\section*{Why does the inverse H\"uckel matrix count Kekul\'e structures?}

\textbf{Question.} Naphthalene has three Kekul\'e structures, and the bond between atoms 1 and 2 is double in two of them, so its Pauling bond order is $2/3$. From the bonding H\"uckel orbitals, with coefficients $c_{jr}$ and energies $\alpha+x_j\beta$, I get for the same bond the Coulson order $2\sum_j c_{j1}c_{j2}=0.725$, a different number. But when I divide each term of that sum by its $x_j$, the result is $2/3$. For the bond between atoms 2 and 3 it is $1/3$, again the Pauling value. How can a sum of irrational numbers count Kekul\'e structures? For which molecules and which pairs of atoms does this work, and why do the orders around each atom add to 1?

\bigskip

\textbf{Answer.} This is the Ham--Ruedenberg relation, and its proof has three links. The Kekul\'e structures of a benzenoid are the terms of a determinant, all with the same sign. A cofactor divided by that determinant is an entry of an inverse matrix. That inverse matrix can be expanded in the H\"uckel orbitals. Problems 1 to 7 establish these links, and Problems 8 to 10 apply them to naphthalene.

\subsection*{Premises and conventions}

A \emph{benzenoid} $G$ is the graph formed by a cycle of the planar hexagonal lattice together with all lattice vertices and edges inside it. A cycle is a closed path that does not meet itself. The $N$ vertices are the carbon atoms and the edges are the bonds; $r\sim s$ means that $r$ and $s$ are bonded. By this definition the inside of any cycle of $G$ is tiled by hexagons of $G$. The lattice is bipartite: its atoms fall into a starred and an unstarred class, and each bond joins one atom of each class.

A \emph{Kekul\'e structure} is a set of bonds, called double, such that each atom belongs to precisely one of them. Their number is $K(G)$. We take $G$ to be \emph{Kekulean}, which means $K(G)>0$. Each double bond uses one atom of each class, so the two classes have the same size $m$, and $N=2m$. The graph $G-r-s$ is what remains when atoms $r$ and $s$ and all their bonds are deleted.

The adjacency matrix has $A_{rs}=1$ for $r\sim s$ and $A_{rs}=0$ otherwise. The H\"uckel model has one orthonormal basis function per atom, a common Coulomb integral $\alpha$, and a common resonance integral $\beta<0$ on the bonds. Its Hamiltonian is $\alpha\mathbf{1}+\beta A$, so its orbitals and energies obey
\begin{equation}\label{eq:huckel}
\sum_{s\sim r}c_{js}=x_j c_{jr},\qquad E_j=\alpha+x_j\beta .
\end{equation}
The vectors $c_j$ are chosen real and orthonormal. An orbital is \emph{bonding} if $x_j>0$.

\subsection*{Problem 1. The Pauling order as a ratio of counts}

The Pauling order $P_{rs}$ of a bond is the fraction of the Kekul\'e structures in which it is double. Express it through $K$, and add the orders around one atom.

\textbf{Solution.} Take a structure in which $rs$ is double and delete $r$ and $s$. The other double bonds form a Kekul\'e structure of $G-r-s$. Conversely, adding the double bond $rs$ to a structure of $G-r-s$ gives a structure of $G$. The two operations undo each other, so
\begin{equation}\label{eq:pauling}
P_{rs}=\frac{K(G-r-s)}{K(G)}\qquad(r\sim s).
\end{equation}
Now sort the structures of $G$ by the partner of a fixed atom $r$. Each structure falls into one class, and the class with partner $s$ has $K(G-r-s)$ members. The class sizes add to $K(G)$, whence
\begin{equation}\label{eq:sum}
\sum_{s\sim r}P_{rs}=1 .
\end{equation}

\subsection*{Problem 2. The length of a cycle}

A cycle of $G$ has $\ell$ bonds, encloses $h$ hexagons, and has $n$ atoms strictly inside it. Find $\ell$ in terms of $h$ and $n$.

\textbf{Solution.} Keep the cycle and everything inside it. This is a connected plane graph with $\ell+n$ vertices, $h$ bounded faces and some number $e$ of edges. Euler's formula for such a graph gives
\begin{equation}
(\ell+n)-e+h=1 .
\end{equation}
Count the sides of the hexagons. Each of the $\ell$ bonds on the cycle borders one enclosed hexagon, and each of the other $e-\ell$ bonds borders two, so $6h=2e-\ell$. Inserting $e=\ell+n+h-1$ gives
\begin{equation}\label{eq:length}
\ell=4h+2-2n .
\end{equation}
The perimeter of naphthalene has $h=2$, $n=0$ and $\ell=10$. The perimeter of three hexagons around a common atom has $h=3$, $n=1$ and $\ell=12$. In general $\ell$ is divisible by 4 when $n$ is odd, and leaves the remainder 2 when $n$ is even.

\subsection*{Problem 3. How two Kekul\'e structures differ}

Show that two Kekul\'e structures $M$ and $M'$ of $G$ differ on a set of disjoint cycles, each with a length of the form $4k+2$, $k$ an integer.

\textbf{Solution.} Mark the bonds that are double in one of the two structures and single in the other. An atom with the same partner in both has no marked bond. Any other atom has two marked bonds, one from $M$ and one from $M'$. The marked bonds therefore form disjoint cycles, along which the double bonds of $M$ and $M'$ alternate.

Take one such cycle and an atom strictly inside it. The partner of this atom in $M$ is not on the cycle, because $M$ pairs the atoms of the cycle with each other. The partner is not outside the cycle either, because bonds of the plane lattice do not cross. So $M$ pairs the $n$ inner atoms among themselves, and $n$ is even. Equation~\eqref{eq:length} then gives
\begin{equation}\label{eq:alternating}
\ell=4k+2,\qquad k=h-\frac{n}{2}.
\end{equation}

\subsection*{Problem 4. The determinant counts the structures}

With the starred atoms listed first, the adjacency matrix has the block form
\begin{equation}\label{eq:block}
A=\begin{pmatrix}0&B\\ B^{T}&0\end{pmatrix},
\end{equation}
where the $m\times m$ matrix $B$ has starred atoms as rows and unstarred atoms as columns. Show that $\det B=\pm K(G)$ and that $A$ is invertible. Compare with a ring of four atoms.

\textbf{Solution.} Number each class from 1 to $m$ and write the determinant as a sum over permutations:
\begin{equation}\label{eq:leibniz}
\det B=\sum_{\sigma}\mathrm{sgn}(\sigma)\prod_{i=1}^{m}B_{i,\sigma(i)} .
\end{equation}
The product is 1 if each starred atom $i$ is bonded to the unstarred atom $\sigma(i)$, and 0 otherwise. The nonzero terms thus correspond one to one to the Kekul\'e structures. It remains to compare their signs.

Let $\sigma$ and $\sigma'$ belong to $M$ and $M'$. The permutation $\sigma^{-1}\sigma'$ leads from a starred atom along its double bond in $M'$, and from there along a double bond of $M$ back to the starred class. It fixes the starred atoms that have the same partner in both structures. On each cycle of Problem 3 it advances by two bonds, and so it permutes the $\ell/2$ starred atoms of that cycle cyclically. By \eqref{eq:alternating} this cyclic permutation has the sign
\begin{equation}
(-1)^{\ell/2-1}=(-1)^{2k}=+1 .
\end{equation}
Hence $\sigma^{-1}\sigma'$ is even, and all nonzero terms of \eqref{eq:leibniz} have one common sign $\varepsilon=\pm1$, fixed by the numbering. Exchanging the two block columns of \eqref{eq:block} takes $m$ column exchanges and leaves a block diagonal matrix. Therefore
\begin{equation}\label{eq:det}
\det B=\varepsilon K(G),\qquad \det A=(-1)^m K(G)^2 .
\end{equation}
Since $K(G)>0$, the matrix $A$ is invertible and none of the $x_j$ is zero.

A ring of four atoms is bipartite and has two Kekul\'e structures, but they differ on a cycle with $\ell=4$ and have opposite signs. All four entries of its $B$ are 1, so $\det B=1-1=0$ and its $A$ has no inverse. Being bipartite and Kekulean is therefore not sufficient for \eqref{eq:det}; the hexagonal faces enter through \eqref{eq:alternating}.

\subsection*{Problem 5. The Pauling order as an entry of the inverse}

Show that $(A^{-1})_{rs}=P_{rs}$ for $r\sim s$.

\textbf{Solution.} Multiplication by \eqref{eq:block} confirms that
\begin{equation}\label{eq:blockinverse}
A^{-1}=\begin{pmatrix}0&(B^{-1})^{T}\\ B^{-1}&0\end{pmatrix}.
\end{equation}
This matrix is symmetric, so we may take $r$ starred and $s$ unstarred. Let $C_{rs}$ be the cofactor of $B_{rs}$, its sign included. Cramer's rule gives
\begin{equation}\label{eq:cramer}
(A^{-1})_{rs}=(B^{-1})_{sr}=\frac{C_{rs}}{\det B}.
\end{equation}
In the expansion of $\det B$ along row $r$, the product $B_{rs}C_{rs}$ collects the terms of \eqref{eq:leibniz} with $\sigma(r)=s$. The nonzero ones are the Kekul\'e structures in which $rs$ is double. There are $K(G-r-s)$ of them by Problem 1, and each equals $\varepsilon$ by Problem 4. For a bonded pair $B_{rs}=1$, so
\begin{equation}
C_{rs}=\varepsilon K(G-r-s).
\end{equation}
The sign $\varepsilon$ cancels in \eqref{eq:cramer}, leaving
\begin{equation}\label{eq:inverse}
(A^{-1})_{rs}=\frac{K(G-r-s)}{K(G)}\qquad(r\sim s).
\end{equation}
The premise $r\sim s$ was used in setting $B_{rs}=1$. Problem 8 gives a nonbonded pair for which the two sides of \eqref{eq:inverse} differ.

\subsection*{Problem 6. The inverse from the bonding orbitals}

Express $(A^{-1})_{rs}$ through the bonding orbitals, and combine the result with Problem 5.

\textbf{Solution.} The real symmetric matrix $A$ has no zero eigenvalue, so the spectral theorem gives
\begin{equation}\label{eq:spectral}
(A^{-1})_{rs}=\sum_{j=1}^{N}\frac{c_{jr}c_{js}}{x_j}.
\end{equation}
Let $D$ be the diagonal matrix with $D_{rr}=+1$ on starred atoms and $D_{rr}=-1$ on unstarred atoms. Each bond joins opposite classes, so $AD=-DA$, and
\begin{equation}
A(Dc_j)=-x_j\,(Dc_j).
\end{equation}
Thus each orbital has a partner with the opposite eigenvalue, obtained by reversing its sign on the unstarred atoms. As $D$ is orthogonal and $D^2=\mathbf{1}$, it maps an orthonormal basis of the bonding space onto one of the antibonding space, degenerate levels included. There are consequently $m$ bonding orbitals, and we may use their partners as the other $m$ orbitals in \eqref{eq:spectral}. Adding each term to that of its partner gives
\begin{equation}
(A^{-1})_{rs}=(1-D_{rr}D_{ss})\sum_{x_j>0}\frac{c_{jr}c_{js}}{x_j}.
\end{equation}
The prefactor is 0 for atoms of the same class, in agreement with \eqref{eq:blockinverse}, and 2 for atoms of opposite classes. Bonded atoms belong to opposite classes. With \eqref{eq:pauling} and \eqref{eq:inverse} we obtain the Ham--Ruedenberg relation, for bonded atoms $r,s$ of a Kekulean benzenoid:
\begin{equation}\label{eq:HR}
\boxed{P_{rs}=\frac{K(G-r-s)}{K(G)}=(A^{-1})_{rs}=\sum_{x_j>0}\frac{2c_{jr}c_{js}}{x_j}}
\end{equation}
The pairing also gives $\det A=(-1)^m\prod_{x_j>0}x_j^2$. Comparison with \eqref{eq:det} yields
\begin{equation}\label{eq:product}
\prod_{x_j>0}x_j=K(G).
\end{equation}

\subsection*{Problem 7. The sum rule as a population}

Derive \eqref{eq:sum} again from the matrix form and from the orbital form of \eqref{eq:HR}. Relate it to the $\pi$-electron population of an atom in the neutral molecule, which has $N$ such electrons.

\textbf{Solution.} Row $r$ of $A$ selects the neighbours of $r$, so
\begin{equation}
\sum_{s\sim r}P_{rs}=\sum_{s}A_{rs}(A^{-1})_{sr}=(AA^{-1})_{rr}=1 .
\end{equation}
In the orbital form, the sum over neighbours is the left side of \eqref{eq:huckel}. It supplies a factor $x_j$ that cancels the denominator:
\begin{equation}
\sum_{s\sim r}P_{rs}=\sum_{x_j>0}\frac{2c_{jr}}{x_j}\sum_{s\sim r}c_{js}=2\sum_{x_j>0}c_{jr}^2 .
\end{equation}
In the ground state the $N=2m$ electrons fill the $m$ bonding orbitals in pairs, so the last expression is the population of atom $r$. Completeness makes the sum of $c_{jr}^2$ over all $N$ orbitals equal to 1, and partner orbitals have equal squares, so the bonding orbitals contribute $1/2$. The Pauling orders around an atom therefore add up to its $\pi$-electron population, which is 1.

\subsection*{Problem 8. Naphthalene by counting and by inversion}

Number the atoms so that the perimeter runs $1,2,3,4,10,5,6,7,8,9$ and back to 1, with the central bond joining 9 and 10. Find the Pauling orders from the Kekul\'e structures and from $A^{-1}$. Examine also the nonbonded pair 1, 4.

\textbf{Solution.} Atom 9 has the possible partners 10, 1 and 8. Each choice forces the remaining double bonds:
\begin{equation}
\begin{aligned}
M_1&=\{(9,10),(1,2),(3,4),(5,6),(7,8)\},\\
M_2&=\{(1,9),(2,3),(4,10),(5,6),(7,8)\},\\
M_3&=\{(8,9),(6,7),(5,10),(1,2),(3,4)\}.
\end{aligned}
\end{equation}
So $K(G)=3$. The four bonds 1--2, 3--4, 5--6 and 7--8 are double in two structures each and have order $2/3$. The other seven bonds are double in one structure each and have order $1/3$.

Star the atoms $1,3,6,8,10$ and use them in this order as rows, with $2,4,5,7,9$ as columns. The first column $u$ of $B^{-1}$, labelled by the unstarred atoms, obeys
\begin{equation}
\begin{gathered}
u_2+u_9=1,\qquad u_2+u_4=0,\qquad u_5+u_7=0,\\
u_7+u_9=0,\qquad u_4+u_5+u_9=0 .
\end{gathered}
\end{equation}
The last four equations give $u_7=-u_9$, $u_5=u_9$, $u_4=-2u_9$ and $u_2=2u_9$, and the first then gives $u_9=1/3$. Moving the 1 on the right to each of the other equations in turn gives the other columns:
\begin{equation}
B=\begin{pmatrix}1&0&0&0&1\\1&1&0&0&0\\0&0&1&1&0\\0&0&0&1&1\\0&1&1&0&1\end{pmatrix},\qquad
(B^{-1})^{T}=\frac13\begin{pmatrix}\mathbf{2}&-2&1&-1&\mathbf{1}\\ \mathbf{1}&\mathbf{2}&-1&1&-1\\ 1&-1&\mathbf{2}&\mathbf{1}&-1\\ -1&1&-2&\mathbf{2}&\mathbf{1}\\ -1&\mathbf{1}&\mathbf{1}&-1&\mathbf{1}\end{pmatrix}.
\end{equation}
The bold entries stand where $B$ has a 1, and with the factor $1/3$ they reproduce all eleven counted orders.

Deleting atoms 1 and 4 leaves the isolated bond 2--3 and a hexagon, so $K(G-1-4)/K(G)=2/3$. The matrix entry is $(A^{-1})_{1,4}=u_4=-2/3$. The premise $r\sim s$ therefore cannot be dropped from \eqref{eq:HR}.

\subsection*{Problem 9. The bonding orbitals of naphthalene}

Find the five bonding orbitals, and compute the Coulson order of the bond 1--2.

\textbf{Solution.} One reflection exchanges the two rings, taking $1,2,3,4$ to $8,7,6,5$ and fixing 9 and 10. A second takes $1,2,7,8,9$ to $4,3,6,5,10$. They commute with each other and with $A$, so the orbitals can be chosen with parities $p=\pm1$ under the first and $q=\pm1$ under the second. The coefficients on atoms 1 to 10 are then
\begin{equation}
(a,\;b,\;qb,\;qa,\;pqa,\;pqb,\;pb,\;pa,\;d,\;qd),
\end{equation}
with $d=0$ if $p=-1$, and with $4a^2+4b^2+2d^2=1$. Equation~\eqref{eq:huckel} at atoms 1, 2 and 9 reads
\begin{equation}
xa=b+d,\qquad (x-q)\,b=a,\qquad (x-q)\,d=(1+p)\,a .
\end{equation}
Its solutions fall into three families.

\emph{Family I: $p=+1$ and $x\ne q$.} The last two equations give $d=2b$, and the first becomes $x(x-q)=3$, so that $a=3b/x$. For the positive root $x^2+3=x(2x-q)=\sqrt{13}\,x$. The normalisation $12b^2(x^2+3)/x^2=1$ then gives, for each $q$,
\begin{equation}\label{eq:famI}
x=\frac{\sqrt{13}+q}{2},\qquad b^2=\frac{x}{12\sqrt{13}},\qquad ab=\frac{1}{4\sqrt{13}} .
\end{equation}

\emph{Family II: $p=-1$.} Here $d=0$ and $a=b/x$, so $x(x-q)=1$. For the positive root $x^2+1=\sqrt5\,x$. The normalisation $4b^2(x^2+1)/x^2=1$ gives, for each $q$,
\begin{equation}\label{eq:famII}
x=\frac{\sqrt5+q}{2},\qquad b^2=\frac{x}{4\sqrt5},\qquad ab=\frac{1}{4\sqrt5}.
\end{equation}

\emph{Family III: $p=+1$ and $x=q$.} Now $a=0$ and $d=-b$. The bonding member has $q=+1$ and
\begin{equation}\label{eq:famIII}
x=1,\qquad b^2=d^2=\frac16 .
\end{equation}

These are $2+2+1=5$ bonding orbitals, the full number $m$. With $b>0$ and in order of increasing energy they are
\begin{equation}
\begin{array}{cc|c|ccc}
\text{family}&q&x&a&b&d\\ \hline
\text{I}&+1&2.3028&0.3006&0.2307&0.4614\\
\text{II}&+1&1.6180&0.2629&0.4253&0\\
\text{I}&-1&1.3028&0.3996&0.1735&0.3470\\
\text{III}&+1&1&0&0.4082&-0.4082\\
\text{II}&-1&0.6180&0.4253&0.2629&0
\end{array}
\end{equation}
The two eigenvalues of family I multiply to 3 and those of family II to 1. The product of all five is $3=K(G)$, as \eqref{eq:product} requires.

The Coulson order of the bond 1--2 is the sum of $2ab$ over the five orbitals:
\begin{equation}
2\sum_{x_j>0}c_{j1}c_{j2}=\frac{1}{\sqrt{13}}+\frac{1}{\sqrt5}=0.725.
\end{equation}

\subsection*{Problem 10. The Pauling orders of naphthalene from its orbitals}

Evaluate the orbital sum in \eqref{eq:HR} for all bonds, and check the sum rule.

\textbf{Solution.} The reflections map each bond onto one of 1--2, 2--3, 1--9 and 9--10. For these four the terms $2c_{jr}c_{js}/x_j$ are $2ab/x$, $2qb^2/x$, $2ad/x$ and $2qd^2/x$. Equations \eqref{eq:famI} to \eqref{eq:famIII} turn them into
\begin{equation}
\begin{array}{c|cccc}
\text{family}&(1,2)&(2,3)&(1,9)&(9,10)\\ \hline
\text{I}&\dfrac{1}{2\sqrt{13}\,x}&\dfrac{q}{6\sqrt{13}}&\dfrac{1}{\sqrt{13}\,x}&\dfrac{2q}{3\sqrt{13}}\\[2ex]
\text{II}&\dfrac{1}{2\sqrt5\,x}&\dfrac{q}{2\sqrt5}&0&0\\[2ex]
\text{III}&0&\dfrac13&0&\dfrac13
\end{array}
\end{equation}
In families I and II we sum over $q=\pm1$, so the entries proportional to $q$ cancel. For the other entries we need the sum of $1/x$. In family I, $1/x=(x-q)/3=(\sqrt{13}-q)/6$, and the two values add to $\sqrt{13}/3$. In family II, $1/x=x-q=(\sqrt5-q)/2$, and the two values add to $\sqrt5$. These square roots cancel the ones from the normalisation. Listing the contributions of families I, II and III in that order,
\begin{equation}
\begin{aligned}
P_{1,2}&=\tfrac16+\tfrac12+0=\tfrac23, &\qquad P_{2,3}&=0+0+\tfrac13=\tfrac13,\\
P_{1,9}&=\tfrac13+0+0=\tfrac13, &\qquad P_{9,10}&=0+0+\tfrac13=\tfrac13 .
\end{aligned}
\end{equation}
The orbitals, the inverse matrix and the count of Kekul\'e structures thus give the same orders: $2/3$ for the bonds 1--2, 3--4, 5--6 and 7--8, and $1/3$ for the other seven. Around each of the atoms 1 to 8 they add to $\tfrac23+\tfrac13=1$, and around atoms 9 and 10 to $\tfrac13+\tfrac13+\tfrac13=1$.

The orbital sum $\sum_{x_j>0}2c_{jr}c_{js}/x_j^{\nu}$ is plotted for the four kinds of bond in naphthalene against an exponent $\nu$, with the orbitals of Problem 9 held fixed. At $\nu=0$ it gives the Coulson orders, which are all different: 0.725 for 1--2, 0.603 for 2--3, 0.555 for 1--9 and 0.518 for 9--10. At $\nu=1$ the sum is an entry of $A^{-1}$ and gives the Pauling orders, so the curve of the bond 1--2 passes through $2/3$ and the other three cross at $1/3$.

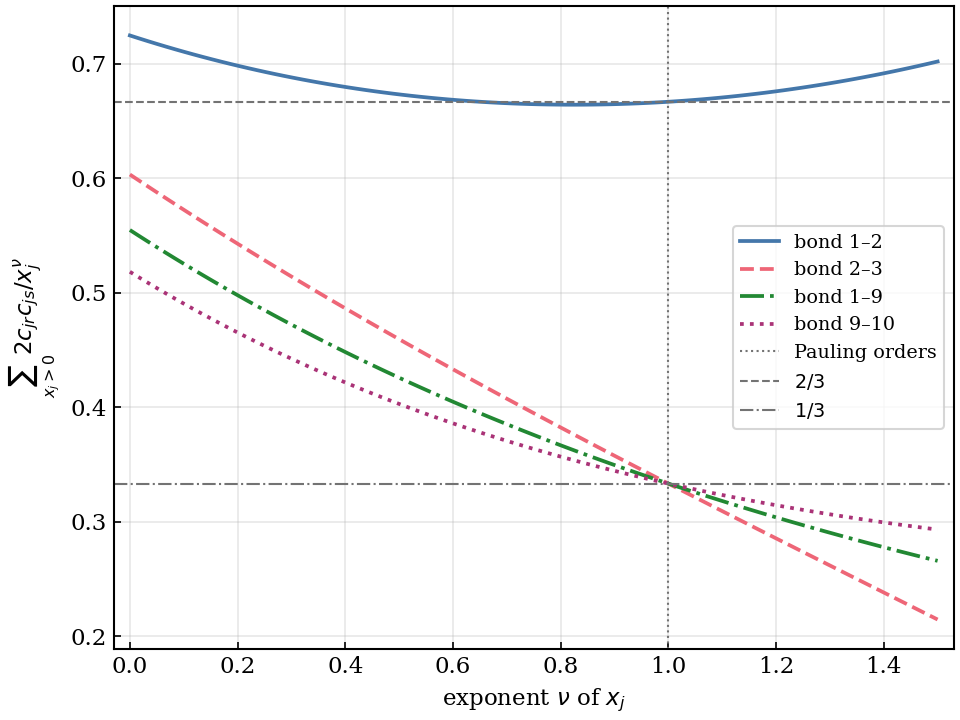

